# The half-order chain in trimethylgallium pyrolysis

## The rate law

**Student:** The first step is unimolecular. How can the loss of trimethylgallium be of half order?

**Lecturer:** Through a chain. Write TMGa, DMGa and MMGa for $\mathrm{Ga(CH_3)_3}$, $\mathrm{Ga(CH_3)_2}$ and $\mathrm{GaCH_3}$. Take a uniform, isothermal gas without wall reactions, and these irreversible steps:

| Step | Events per volume and time |
|---|---|
| $\mathrm{TMGa\to DMGa+CH_3}$ | $k_1c$ |
| $\mathrm{CH_3+H_2\to CH_4+H}$ | $k_2[\mathrm{H_2}]\,r$ |
| $\mathrm{H+TMGa\to CH_4+DMGa}$ | $k_3hc$ |
| $\mathrm{2\,CH_3\to C_2H_6}$ | $k_4r^2$ |

Here $c$, $r$ and $h$ are the number densities of TMGa, methyl and atomic hydrogen. The $\mathrm{H_2}$ density is held fixed, so $a=k_2[\mathrm{H_2}]$ is constant. Each DMGa splits at once into $\mathrm{CH_3}$ and MMGa, which reacts no further. The TMGa loss rate is $W=k_1c+k_3hc$, and

$$\dot h=ar-k_3hc,\qquad \dot r=2k_1c+k_3hc-ar-2k_4r^2 .$$

In the stationary state at held $c$, the sum of these balances gives $2k_1c=2k_4r^2$. Hence

$$r_s=\sqrt{\frac{k_1c}{k_4}},\qquad W=k_1c+k_2[\mathrm{H_2}]\sqrt{\frac{k_1c}{k_4}} .$$

**Student:** Termination removes two radicals. Haven't you lost a factor of 2, and $k_3$ as well?

**Lecturer:** Initiation also makes two, one directly and one through DMGa. And $k_3$ cancels because every H atom in this scheme ends by attacking TMGa.

## Dimensions and limits

**Student:** Couldn't units alone have given me that square root?

**Lecturer:** No. The five quantities $W,c,k_1,a,k_4$ contain two dimensions, density and time, which leaves three groups: $W/(k_1c)$ is some function of $a/k_1$ and $k_4c/k_1$. The balances merge the last two into one:

$$W=k_1c\,(1+\nu),\qquad \nu=\frac{a}{\sqrt{k_1k_4c}}=\sqrt{\frac{c_*}{c}},\qquad c_*=\frac{a^2}{k_1k_4}.$$

The chain length $\nu$ counts the TMGa molecules destroyed by H atoms per initiation.

**Student:** So the chain wins on dilution, although methyl gets scarcer?

**Lecturer:** Methyl falls as $c^{1/2}$, while initiation falls as $c$. For $\nu\ll1$ the law is first order with relative correction $\nu$; for $\nu\gg1$ it is half order with relative correction $1/\nu$. Define the local order in a parameter $X$ as $S_X=\partial\ln W/\partial\ln X$. Differentiate, then expand in $\nu$ or $1/\nu$:

| $X$ | $S_X$ | $\nu\ll1$ | $\nu\gg1$ | $X$ at the crossover $\nu=1$ |
|---|---|---|---|---|
| $c$ | $\frac{2+\nu}{2(1+\nu)}$ | $1-\frac{\nu}{2}$ | $\frac12+\frac1{2\nu}$ | $a^2/(k_1k_4)$ |
| $k_1$ | $\frac{2+\nu}{2(1+\nu)}$ | $1-\frac{\nu}{2}$ | $\frac12+\frac1{2\nu}$ | $a^2/(k_4c)$ |
| $a$ | $\frac{\nu}{1+\nu}$ | $\nu$ | $1-\frac1\nu$ | $\sqrt{k_1k_4c}$ |
| $k_4$ | $-\frac{\nu}{2(1+\nu)}$ | $-\frac{\nu}{2}$ | $-\frac12+\frac1{2\nu}$ | $a^2/(k_1c)$ |

Long chains need large $a$, or small $c$, $k_1$ or $k_4$. With Arrhenius energies $E_1,E_2,E_4$ and fixed densities, the apparent activation energy is $S_{k_1}E_1+S_aE_2+S_{k_4}E_4$. It runs from $E_1$ for short chains to $E_2+(E_1-E_4)/2$ for long ones.

**Student:** Then pumping down should lengthen the chain, since it lowers $c$.

**Lecturer:** It lowers $a$ too. For an ideal gas at fixed temperature, rate constants and ratio $x=c/[\mathrm{H_2}]$, both are proportional to the hydrogen pressure $p$. Thus $\nu\propto p^{1/2}$, and $W$ passes from $p^{3/2}$ to $p$ as the pressure falls through $p_*=p/\nu^2$.

## A closed vessel

**Student:** A half-order decay would use up the TMGa in a finite time. Can that be right?

**Lecturer:** Suppose first that the radicals stay stationary as $c$ falls from $c_0$, where $\nu=\nu_0$. Then $\dot c=-W$ is linear in $\sqrt c$, and

$$\sqrt{\frac{c}{c_0}}=(1+\nu_0)e^{-k_1t/2}-\nu_0,\qquad k_1t_{1/2}=2\ln\frac{1+\nu_0}{2^{-1/2}+\nu_0}.$$

Expanding the logarithm gives the limits of the half-life:

$$k_1t_{1/2}\simeq\ln2-2(\sqrt2-1)\nu_0\quad(\nu_0\ll1),\qquad k_1t_{1/2}\simeq\frac{2-\sqrt2}{\nu_0}-\frac1{2\nu_0^2}\quad(\nu_0\gg1).$$

This solution does reach zero, but its premise brings in two more density scales. The first follows from $h/r=c_H/c$, with $c_H=a/k_3$. For $c\gg c_H$, H atoms are a small, short-lived part of the radical pool, and we may set $k_3hc=ar$. With $\nu\gg1$ as well,

$$\dot c=-ar,\qquad \dot r=2k_1c-2k_4r^2,\qquad\text{so}\qquad \frac{d(r^2)}{dc}=\frac4a\,(k_4r^2-k_1c).$$

Starting without radicals, this linear equation gives

$$r^2=\frac{k_1}{k_4}\left[c+b-(c_0+b)\,e^{-(c_0-c)/b}\right],\qquad b=\frac{a}{4k_4}.$$

So $b$ is the second scale. The start-up consumes an amount of order $b$. Afterwards the methyl density lags behind the falling $c$ and exceeds $r_s$ by the fraction $b/(2c)$, to first order. The stationary solution therefore cannot be followed down to $c\sim b$, let alone to zero.

**Student:** The start-up slows the decay and the surplus speeds it up. Which wins?

**Lecturer:** Integrate $dt=-dc/(ar)$ for $b\ll c_0$, measuring time in units of $b/[a\,r_s(c_0)]=1/(4\sqrt{k_1k_4c_0})$. With $s=(c_0-c)/b$, the start-up adds $\int_0^\infty[(1-e^{-s})^{-1/2}-1]\,ds=2\ln2$. With $u=c/c_0$, the surplus subtracts $\int_{1/2}^1\tfrac12u^{-3/2}\,du=\sqrt2-1$. The half-life grows by

$$\Delta t=\frac{2\ln2-\sqrt2+1}{4\sqrt{k_1k_4c_0}} .$$

## Extreme dilution

**Student:** Then I hold $c$ fixed by resupply and dilute further. Your $h/r$ grows without bound, yet H atoms never terminate.

**Lecturer:** Add $\mathrm{H+CH_3\to CH_4}$ with rate $k_5hr$. The stationary balances become $ar=h(k_3c+k_5r)$ and $k_1c=k_4r^2+k_5hr$. Define

$$z=\frac{k_5r}{k_3c},\qquad \lambda=\frac{c_x}{c},\qquad c_x=\frac{k_5a}{k_3k_4},\qquad \mu=\frac{k_1k_5}{k_3a}=\frac{\lambda}{\nu^2}.$$

Eliminating $h$ leaves

$$\mu=\frac{z^2}{\lambda}+\frac{z^2}{1+z},\qquad \frac{W}{k_1c}=1+\frac{z}{\mu(1+z)} .$$

The chain term is below $1/\mu$, so it vanishes as $k_3\to0$. For large $k_3$ or small $k_5$, meaning small $\lambda$ at fixed $\nu$, iteration gives $z\simeq(\lambda/\nu)(1-\lambda/2)$ and

$$\frac{W}{k_1c}\simeq1+\nu-\lambda\left(1+\frac\nu2\right).$$

Dilution instead sends $\lambda\to\infty$ at fixed $\mu$, so $z$ tends to $z_0=\tfrac12\left(\mu+\sqrt{\mu^2+4\mu}\right)$. Linearising about $z_0$,

$$\frac{W}{k_1c}\simeq1+\frac1{z_0}\left[1-\frac{1+z_0}{(2+z_0)\lambda}\right].$$

The loss is first order again. For $\mu\ll1$ we have $z\le z_0\ll1$, and the chain term reduces to $\nu/\sqrt{1+\lambda}$, which crosses over at $c=c_x$. At held $c$, half order thus occupies the window $c_x\ll c\ll c_*$, whose ends differ by the factor $c_*/c_x=1/\mu$.

## Numbers for a very dilute feed

**Student:** With bounds on both sides, is any window left?

**Lecturer:** Take 800 K, a hydrogen pressure of 10 kPa and $x$ = 5 × 10⁻⁴. Assume a model with $k_1$ = 0.2 s⁻¹ and, in cm³/s, $k_2$ = 1 × 10⁻¹⁵, $k_3$ = 5 × 10⁻¹¹, $k_4$ = 4 × 10⁻¹¹ and $k_5$ = 2 × 10⁻¹¹. The results belong to this model. We get $[\mathrm{H_2}]$ = 9.05 × 10¹⁷ cm⁻³, $a$ = 905 s⁻¹ and $c_0$ = 4.53 × 10¹⁴ cm⁻³, with these crossovers:

| Scale | Density (cm⁻³) | Ratio to $[\mathrm{H_2}]$ |
|---|---|---|
| $c_*$, chain equals initiation | 1.02 × 10¹⁷ | 0.113 |
| $c_H$, H equals methyl | 1.81 × 10¹³ | 2.00 × 10⁻⁵ |
| $c_x$, cross termination | 9.05 × 10¹² | 1.00 × 10⁻⁵ |
| $b$, radical lag | 5.66 × 10¹² | 6.25 × 10⁻⁶ |

Without $k_5$, the chain length is 15.0, the chain carries 93.8% of the loss, and the order in TMGa is 0.531. The loss rate is 1.45 × 10¹⁵ cm⁻³ s⁻¹, and $p_*$ is 44.2 Pa. The stationary half-life is 0.184 s, against 3.47 s for initiation alone, and the shift $\Delta t$ is 4.0 ms.

Including $k_5$ gives $\lambda$ = 0.020 and lowers the stationary rate at $c_0$ by 1.0%. At held $c\to0$, $W/c$ levels off at 21.4 s⁻¹.

Down to half conversion, $c$ stays more than ten times above $c_H$, $c_x$ and $b$, and more than a hundred times below $c_*$. This feed lies inside the half-order window.

Solving the stationary balances at each held $c$ traces out the whole window: the plot shows $W/c$ with and without $k_5$, for the model's rate constants at 800 K and 10 kPa of hydrogen. Around the feed density $c_0$, both curves run close to the pure half-order line $k_1\nu$; beyond $c_*$ = 1.02 × 10¹⁷ cm⁻³, where that line crosses $k_1$, they flatten to the first-order value $k_1$. Below $c_x$, cross termination makes the loss first order again, with $W/c$ approaching 21.4 s⁻¹, while the curve without $k_5$ keeps rising.

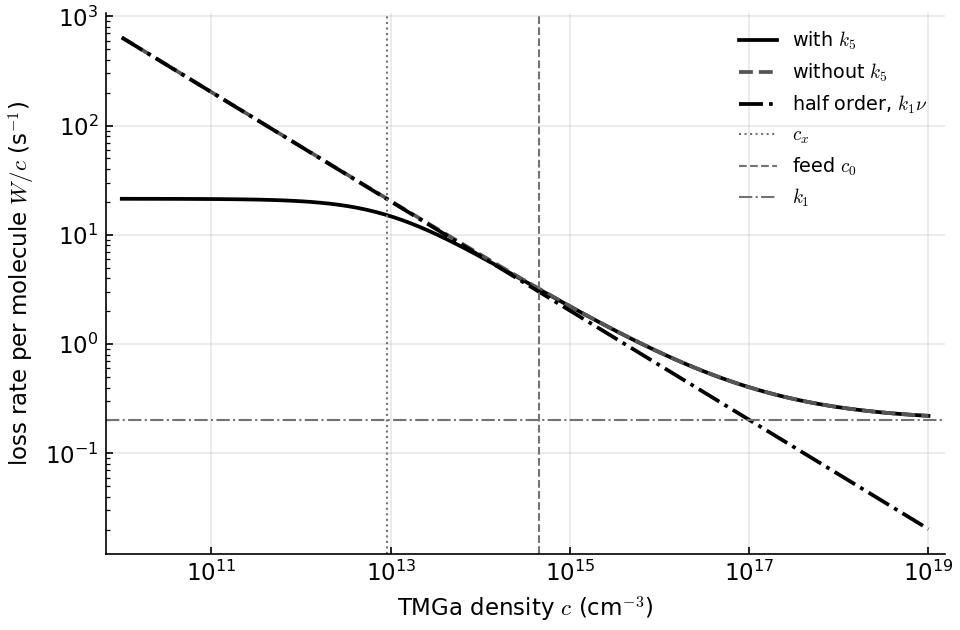

